\section*{Final gas composition of fully decomposed N$_2$O}

Pure N$_2$O that decomposes completely by the three reactions below becomes a mixture of N$_2$, NO and O$_2$. A single number $b$, the fraction of oxygen-atom attacks that make NO, fixes its composition:
\begin{equation}
x_{\mathrm{N_2}}=\frac{2-b}{3},\qquad
x_{\mathrm{NO}}=\frac{2b}{3},\qquad
x_{\mathrm{O_2}}=\frac{1-b}{3}.
\label{eq:result}
\end{equation}
The derivation counts reaction events, converts them into amounts of product, and divides by the total. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The system is a parcel of gas that starts as an amount $N_0$ of pure N$_2$O. All amounts are in moles, and a mole fraction $x_i$ is the amount of species $i$ divided by the amount of all gas species. The premises are these.

\begin{enumerate}
\item The parcel exchanges no atoms with the wafers, the furnace walls or other gas.
\item Three reactions take place:
\begin{align}
\mathrm{N_2O}+\mathrm{M}&\longrightarrow \mathrm{N_2}+\mathrm{O}+\mathrm{M}, \label{eq:R1}\\
\mathrm{N_2O}+\mathrm{O}&\longrightarrow \mathrm{NO}+\mathrm{NO}, \label{eq:R2}\\
\mathrm{N_2O}+\mathrm{O}&\longrightarrow \mathrm{N_2}+\mathrm{O_2}. \label{eq:R3}
\end{align}
Here M is any collision partner. It appears on both sides and is not consumed.
\item Every O atom released by reaction \eqref{eq:R1} attacks an N$_2$O molecule.
\item A fraction $b$ of the attacks follows \eqref{eq:R2} and the remaining fraction $1-b$ follows \eqref{eq:R3}, with $0\le b\le 1$.
\item The decomposition is complete: no N$_2$O remains.
\end{enumerate}

The second premise excludes further reactions of the products, such as the oxidation of NO to NO$_2$. The composition therefore refers to the gas as these three reactions leave it.

\subsection*{2. Count the events}

Let $D$ be the amount of dissociation events \eqref{eq:R1}, and let $A$ be the amount of attacks, \eqref{eq:R2} and \eqref{eq:R3} together.

\textbf{Predict.} What fraction of the original N$_2$O dissociates by collision with M?

Each dissociation consumes one N$_2$O, and so does each attack. Complete decomposition therefore requires
\begin{equation}
D+A=N_0 .
\label{eq:consume}
\end{equation}
Each dissociation releases one O atom and each attack uses one. Since every released atom makes an attack,
\begin{equation}
D-A=0 .
\label{eq:oxygen}
\end{equation}
Half the sum of the two equations gives $D$, and half their difference gives $A$:
\begin{equation}
D=A=\frac{N_0}{2}.
\label{eq:half}
\end{equation}
Half of the N$_2$O dissociates. The other half is consumed by the atoms that the first half released.

\subsection*{3. Convert events into products}

The attacks divide into $bA$ events of type \eqref{eq:R2} and $(1-b)A$ events of type \eqref{eq:R3}.

\textbf{Predict.} Which product has two sources, and what are they?

The answer is N$_2$. Each dissociation makes one N$_2$, and each attack of type \eqref{eq:R3} makes another:
\begin{equation}
N_{\mathrm{N_2}}=D+(1-b)A
=\frac{N_0}{2}+(1-b)\frac{N_0}{2}
=\frac{(2-b)N_0}{2}.
\label{eq:n2}
\end{equation}
NO comes from \eqref{eq:R2}, two molecules per event:
\begin{equation}
N_{\mathrm{NO}}=2bA=bN_0 .
\label{eq:no}
\end{equation}
O$_2$ comes from \eqref{eq:R3}, one molecule per event:
\begin{equation}
N_{\mathrm{O_2}}=(1-b)A=\frac{(1-b)N_0}{2}.
\label{eq:o2}
\end{equation}

Divided by $N_0$, these amounts give the overall reaction
\begin{equation}
\mathrm{N_2O}\longrightarrow \frac{2-b}{2}\,\mathrm{N_2}+b\,\mathrm{NO}+\frac{1-b}{2}\,\mathrm{O_2}.
\label{eq:overall}
\end{equation}
Both elements balance. The right side holds $(2-b)+b$, that is two, nitrogen atoms and $b+(1-b)$, that is one, oxygen atom, the same numbers as one N$_2$O molecule.

\subsection*{4. Divide by the total}

\textbf{Predict.} Does the total amount of product depend on $b$?

Add the three amounts:
\begin{equation}
N_{\mathrm{tot}}
=\frac{N_0}{2}\left[(2-b)+2b+(1-b)\right]
=\frac{3N_0}{2}.
\label{eq:total}
\end{equation}
The terms in $b$ cancel. The reason is visible in the reactions: both kinds of attack turn two particles into two particles, so the branching cannot change the particle count. A dissociation turns N$_2$O into two particles, N$_2$ and O, and so adds one. The $N_0/2$ dissociations raise the total from $N_0$ to $3N_0/2$.

Dividing \eqref{eq:n2}, \eqref{eq:no} and \eqref{eq:o2} by \eqref{eq:total} gives
\begin{equation}
x_{\mathrm{N_2}}=\frac{(2-b)N_0/2}{3N_0/2}=\frac{2-b}{3},\quad
x_{\mathrm{NO}}=\frac{bN_0}{3N_0/2}=\frac{2b}{3},\quad
x_{\mathrm{O_2}}=\frac{(1-b)N_0/2}{3N_0/2}=\frac{1-b}{3},
\end{equation}
which is the result \eqref{eq:result}.

\textbf{Predict.} What are the compositions at the two ends, $b=0$ and $b=1$?

For $b=0$ the gas is two thirds N$_2$ and one third O$_2$, with no NO. For $b=1$ it is one third N$_2$ and two thirds NO, with no O$_2$. Raising $b$ by a small amount $\delta$ adds $2\delta/3$ to the NO fraction and takes $\delta/3$ from each of the other two.

The NO line climbs twice as steeply as the parallel N$_2$ and O$_2$ lines fall, crossing the O$_2$ line at $b=1/3$ and the N$_2$ line at $b=2/3$. Plotted are the three mole fractions of \eqref{eq:result} against $b$, for complete decomposition with no O atoms left over.

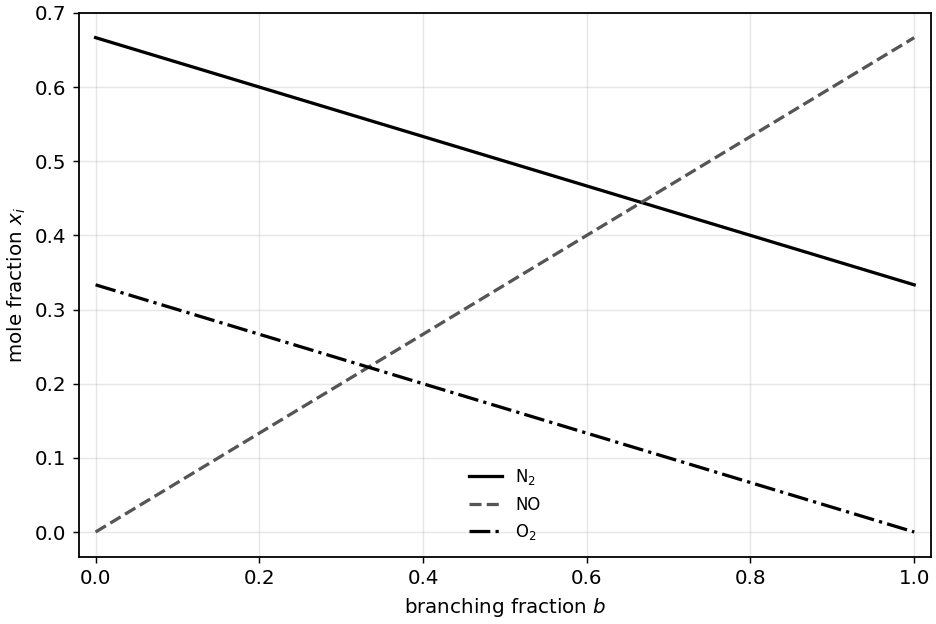

\subsection*{5. What sets the branching fraction}

Let $k_2$ and $k_3$ be the rate constants of \eqref{eq:R2} and \eqref{eq:R3}. By the law of mass action for elementary reactions, their event rates per volume are $k_2[\mathrm{N_2O}][\mathrm{O}]$ and $k_3[\mathrm{N_2O}][\mathrm{O}]$.

\textbf{Predict.} Does $b$ drift as the N$_2$O is used up at constant temperature?

The concentrations cancel from the ratio:
\begin{equation}
b=\frac{k_2[\mathrm{N_2O}][\mathrm{O}]}{(k_2+k_3)[\mathrm{N_2O}][\mathrm{O}]}
=\frac{k_2}{k_2+k_3}.
\label{eq:branch}
\end{equation}
With rate constants that depend on temperature alone, $b$ stays fixed throughout an isothermal decomposition.

If the temperature changes along the way, let $b(a)$ be the branching fraction when the amount $a$ of attacks has occurred. The NO produced is then
\begin{equation}
N_{\mathrm{NO}}=2\int_0^A b(a)\,da=\bar b N_0,
\qquad
\bar b=\frac1A\int_0^A b(a)\,da .
\label{eq:average}
\end{equation}
The amounts of N$_2$ and O$_2$ are also linear in the branching fraction. The result \eqref{eq:result} therefore keeps its form, with $b$ replaced by the average $\bar b$ over attacks.

\subsection*{6. When no oxygen atoms are left over}

Premises 3 and 5 can be traced to the rates. Take a fixed volume at one temperature, and write $n=[\mathrm{N_2O}]$, $u=[\mathrm{O}]$ and $k=k_2+k_3$. Let $\kappa$ be the dissociation rate per N$_2$O molecule. It may vary as the mixture of collision partners changes, but it is taken to stay between positive bounds $\kappa_{\min}$ and $\kappa_{\max}$. Then
\begin{equation}
\frac{dn}{dt}=-\kappa n-kun,\qquad
\frac{du}{dt}=\kappa n-kun=n(\kappa-ku).
\label{eq:rates}
\end{equation}

\textbf{Predict.} Starting from $u=0$, how high can the O concentration climb?

At $u=\kappa_{\max}/k$ the bracket $\kappa-ku$ is zero or negative, so $u$ cannot rise past that value. The first equation gives $dn/dt\le-\kappa_{\min}n$. With initial concentration $n_0$, the two bounds are
\begin{equation}
n\le n_0e^{-\kappa_{\min}t},\qquad
u\le\frac{\kappa_{\max}}{k}.
\label{eq:bounds}
\end{equation}
The first bound turns a long residence time into complete decomposition: $n\to0$ as $\kappa_{\min}t\to\infty$. The second limits the O atoms left when the N$_2$O is gone. Writing their amount as $\lambda N_0$,
\begin{equation}
\lambda\le\frac{\kappa_{\max}}{k n_0}.
\label{eq:lambda}
\end{equation}
Premise 3 is thus the limit $\kappa_{\max}/(kn_0)\to0$, in which attack is fast compared with dissociation.

The effect of a nonzero $\lambda$ follows from the same count. Equation \eqref{eq:consume} stands, while \eqref{eq:oxygen} becomes $D-A=\lambda N_0$. Hence
\begin{equation}
D=\frac{(1+\lambda)N_0}{2},\qquad A=\frac{(1-\lambda)N_0}{2}.
\end{equation}
Each dissociation still adds one particle, so the total, including free O atoms, is $N_0+D=(3+\lambda)N_0/2$. Therefore
\begin{equation}
x_{\mathrm{NO}}=\frac{2bA}{N_0+D}=\frac{2b(1-\lambda)}{3+\lambda}.
\label{eq:leftover}
\end{equation}
For $b>0$, leftover atoms lower the NO fraction, because they have made no attack and they enlarge the total. At $\lambda=0$ the value $2b/3$ returns.

\subsection*{7. The composition on the way to completion}

Return to the limit of fast attack, where $A=D$ at every stage. Let $X$ be the fraction of the N$_2$O already consumed. Then $D+A=XN_0$, so $D=A=XN_0/2$.

\textbf{Predict.} Is the NO mole fraction largest midway or at the end?

The total amount is $N_0+D=(2+X)N_0/2$, and the amount of NO is $2bA=bXN_0$. Thus
\begin{equation}
x_{\mathrm{NO}}(X)=\frac{2bX}{2+X},\qquad
\frac{dx_{\mathrm{NO}}}{dX}=\frac{4b}{(2+X)^2}.
\label{eq:partial}
\end{equation}
For $b>0$ the derivative is positive, so the NO fraction rises throughout and reaches $2b/3$ at $X=1$.

A time integral gives the same end point. Let $\kappa$ now be constant. Dissociation consumes N$_2$O at the rate $\kappa N$, where $N$ is the amount remaining, and the matching attacks consume as much again. Hence $dN/dt=-2\kappa N$ and $N=N_0e^{-2\kappa t}$. The amount of dissociation events is
\begin{equation}
D=\int_0^\infty \kappa N_0e^{-2\kappa t}\,dt=\frac{N_0}{2},
\label{eq:integral}
\end{equation}
in agreement with \eqref{eq:half}. The value of $\kappa$ has dropped out: it sets how long the decomposition takes, while $b$ sets what it leaves.

\subsection*{8. Read the branching fraction from the gas}

\textbf{Predict.} Which ratio of two products gives $b$ without knowledge of the total?

One choice is $r=x_{\mathrm{NO}}/x_{\mathrm{O_2}}$. For $b<1$, equation \eqref{eq:result} gives
\begin{equation}
r=\frac{2b}{1-b}.
\end{equation}
Multiplying out gives $r-rb=2b$, so $r=(2+r)b$ and
\begin{equation}
b=\frac{r}{2+r}.
\label{eq:inverse}
\end{equation}

\subsection*{9. Numerical illustration: a batch furnace}

Pure N$_2$O enters a batch furnace at 950~$^\circ$C, that is 1223.15~K, and stays long enough for premise 5 to hold. The model uses an assumed branching fraction $b=$~0.07 and an assumed total pressure of 1~atm. The gas is treated as ideal, so the concentration of species $i$ is
\begin{equation}
c_i=\frac{x_i\,p}{RT},
\end{equation}
where $p$ is the total pressure, $R$ the gas constant and $T$ the absolute temperature.

\textbf{Predict.} Before reading the table, insert $b$ into \eqref{eq:result} and find the NO fraction.

\begin{center}
\begin{tabular}{lccc}
\hline
Species & mol per mol N$_2$O fed & mole fraction (\%) & $c_i$ (mol/m$^3$)\\
\hline
N$_2$ & 0.965 & 64.3 & 6.41\\
NO & 0.0700 & 4.67 & 0.465\\
O$_2$ & 0.465 & 31 & 3.09\\
\hline
\end{tabular}
\end{center}

The ratio of NO to O$_2$ is $r=$~0.151, and \eqref{eq:inverse} returns $b=$~0.0700, the value put in. In this model, the fully decomposed gas contains 4.67\% NO, with N$_2$ as its largest component and O$_2$ as its second largest.